Dear colleague,

Your card keeps a small, often rewritten allocation table beside large, seldom rewritten media files. How should the spare pages be divided between them? A model with three spare pages answers this in closed form and can be set against the general rule.

## The model

Each stream $i$ has its own ring of $N_i=U_i+S_i$ page slots. $U_i$ slots hold the live copies of its $U_i$ logical pages, and the other $S_i\ge 1$ are "holes", with no live data. A host write belongs to stream $i$ with probability $f_i$ and hits each of that stream's logical pages with equal probability, independently of earlier writes.

A pointer moves round each ring one slot at a time, which is FIFO cleaning with an erase unit of one page. If it meets a live page, that page is buffered, the slot is erased and the page is rewritten there. If it meets a hole, the slot is erased and takes the next host write of that stream, whereupon the old copy of the written page becomes a hole.

Let $A_i$ be the long-run number of physical page writes per host write in stream $i$, the host write included. It equals the mean distance the pointer travels from one hole to the next. For the whole card,

$$A=\sum_i f_iA_i .$$

## One ring, one or two holes

Drop the index $i$ for the moment.

**One hole.** At a host write the old copy is equally likely to lie at distance $1,2,\dots,U$ ahead of the pointer. Hence

$$A^{(1)}(U)=\frac{1}{U}\sum_{k=1}^{U}k=\frac{U+1}{2}.$$

**Two holes.** When the pointer stands on one hole, let the other be $d$ slots ahead, $1\le d\le U$. The host write creates a new hole at distance $e$, uniform over the $U$ values in $1,\dots,U+1$ that differ from $d$. The pointer travels $\min(d,e)$, and the next separation is $|d-e|$. The stationary probabilities $\pi_d$ therefore obey

$$U\pi_k=\sum_{d=1}^{U+1-k}\pi_d+\sum_{d=k+1}^{U}\pi_d .$$

The solution is linear:

$$\pi_d=\frac{2(U+1-d)}{U(U+1)},\qquad \langle d\rangle=\frac{U+2}{3}.$$

It is the unique one, because state 1 can be reached from every state, can reach every state, and can follow itself.

To get the travel distance, follow the sum of the distances from the pointer to all holes. A host write adds $e$ to it. Moving the pointer by $a$ slots lowers it by $2a$, since both holes come closer. In the steady state $\langle e\rangle=2\langle a\rangle$. The distances $1,\dots,U+1$ add up to $(U+1)(U+2)/2$, and $d$ is excluded, so

$$A^{(2)}(U)=\frac{1}{2U}\left[\frac{(U+1)(U+2)}{2}-\frac{U+2}{3}\right]=\frac{(U+2)(3U+1)}{12U}.$$

You can check $U=2$ by hand. The separations 1 and 2 have probabilities 2/3 and 1/3, with mean travel 1 and 3/2. The average is 7/6, as the formula gives.

## The card with three spare pages

Let the table have $U_h=u$ pages and the media files $U_c=2u$ pages. Take write shares $f_h=8/9$ and $f_c=1/9$. Each stream needs at least one hole, so there are two ways to divide three spares. Write $A_{21}$ for two spares to the table and one to the media, and $A_{12}$ for the reverse, which is the split in proportion to size. Then

$$A_{21}=\frac89A^{(2)}(u)+\frac19A^{(1)}(2u)=\frac u3+\frac{31}{54}+\frac{4}{27u},$$

$$A_{12}=\frac89A^{(1)}(u)+\frac19A^{(2)}(2u)=\frac u2+\frac{55}{108}+\frac{1}{108u}.$$

Their difference is

$$A_{12}-A_{21}=\frac{18u^2-7u-15}{108u},$$

which is positive for every whole $u\ge2$. The smaller but hotter table should get two of the three spares. At $u=1$ the sign reverses: a one-page table costs one physical write per host write with either one or two holes, so a second hole gains it nothing.

| Table pages $u$ | $A_{21}$ | $A_{12}$ | General rule, $u/3$ | $A_{21}/(u/3)$ |
|---:|---:|---:|---:|---:|
| 2 | 1.315 | 1.514 | 0.6667 | 1.972 |
| 10 | 3.922 | 5.510 | 3.333 | 1.177 |
| 100 | 33.91 | 50.51 | 33.33 | 1.017 |
| 1000 | 333.9 | 500.5 | 333.3 | 1.002 |

The fourth column comes from the rule derived next.

## The general rule

The distance argument works for any number $S$ of holes in a ring of $N=U+S$ slots. At a host write, let $r$ be the summed distance to the $S-1$ other holes. The new hole is uniform over the $U$ live slots, and each pointer step brings all $S$ holes one slot closer. Thus

$$A=\frac{1}{US}\left[\frac{N(N-1)}{2}-\langle r\rangle\right],\qquad 0\le\langle r\rangle\le(S-1)(N-1).$$

Multiplying by $2S/U$ gives the bounds

$$\frac{(N-1)(U-S+2)}{U^2}\le\frac{2SA}{U}\le\frac{N(N-1)}{U^2}.$$

Both bounds tend to 1 when $S/U\to0$; since $S\ge1$, this also means $U\to\infty$. To leading order in small spare, therefore, $A_i=U_i/(2S_i)$, and

$$A\simeq\sum_i\frac{f_iU_i}{2S_i},\qquad \sum_iS_i=S .$$

Here $S$ now denotes the total spare. The Cauchy–Schwarz inequality states

$$\left(\sum_i\frac{f_iU_i}{S_i}\right)\left(\sum_iS_i\right)\ge\left(\sum_i\sqrt{f_iU_i}\right)^2,$$

with equality when $S_i\propto\sqrt{f_iU_i}$. If the $S_i$ may be treated as continuous, or if this proportion falls on whole numbers, the best split and its cost are

$$S_i=S\,\frac{\sqrt{f_iU_i}}{\sum_j\sqrt{f_jU_j}},\qquad A\simeq\frac{\left(\sum_i\sqrt{f_iU_i}\right)^2}{2S}.$$

## Comparison

For the three-spare card, $f_hU_h=8u/9$ and $f_cU_c=2u/9$. The square roots stand as 2 to 1, so the rule assigns two spares to the table and one to the media. That is the split the closed forms select for every $u\ge2$. The predicted cost is

$$A\simeq\frac{1}{6}\left(\sqrt{\frac{8u}{9}}+\sqrt{\frac{2u}{9}}\right)^2=\frac u3,$$

the leading term of $A_{21}$. The ratio of the two is

$$\frac{A_{21}}{u/3}=1+\frac{31}{18u}+\frac{4}{9u^2},$$

which falls to 1 as $u$ grows. In the same limit $A_{12}/A_{21}\to3/2$: dividing the spare by size costs half as many physical writes again.

The plot below shows both closed forms divided by the rule's $u/3$, for three spare pages, $U_c=2u$ and write shares of 8/9 and 1/9; only whole $u$ have a meaning on the curves. The split chosen by the rule stays the cheaper one throughout and settles towards 1, while the split by size levels off at 3/2. For small tables both lie well above their limits, so there the rule picks the right split but underestimates its cost.

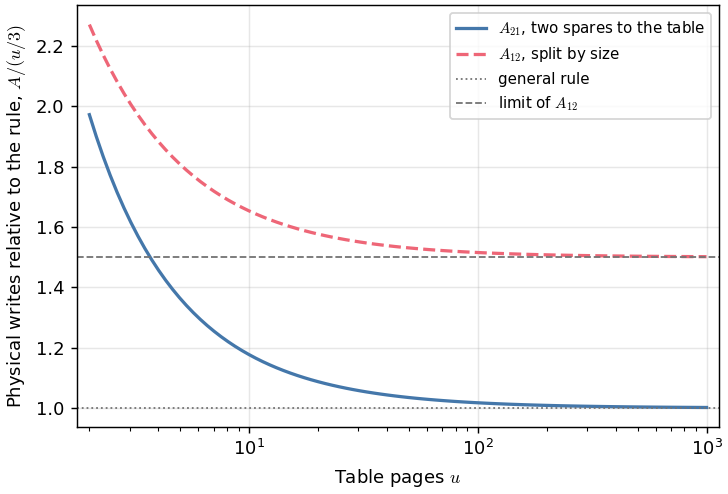

For your counters, the rule implies a simple signature. At the optimum, stream $i$ causes $f_iA_i\simeq f_iU_i/(2S_i)$ physical writes per host write to the card, and this is proportional to $S_i$. So, within the model's premises and at small spare, count the physical page writes in each region: their ratio should equal the ratio of the spare pages.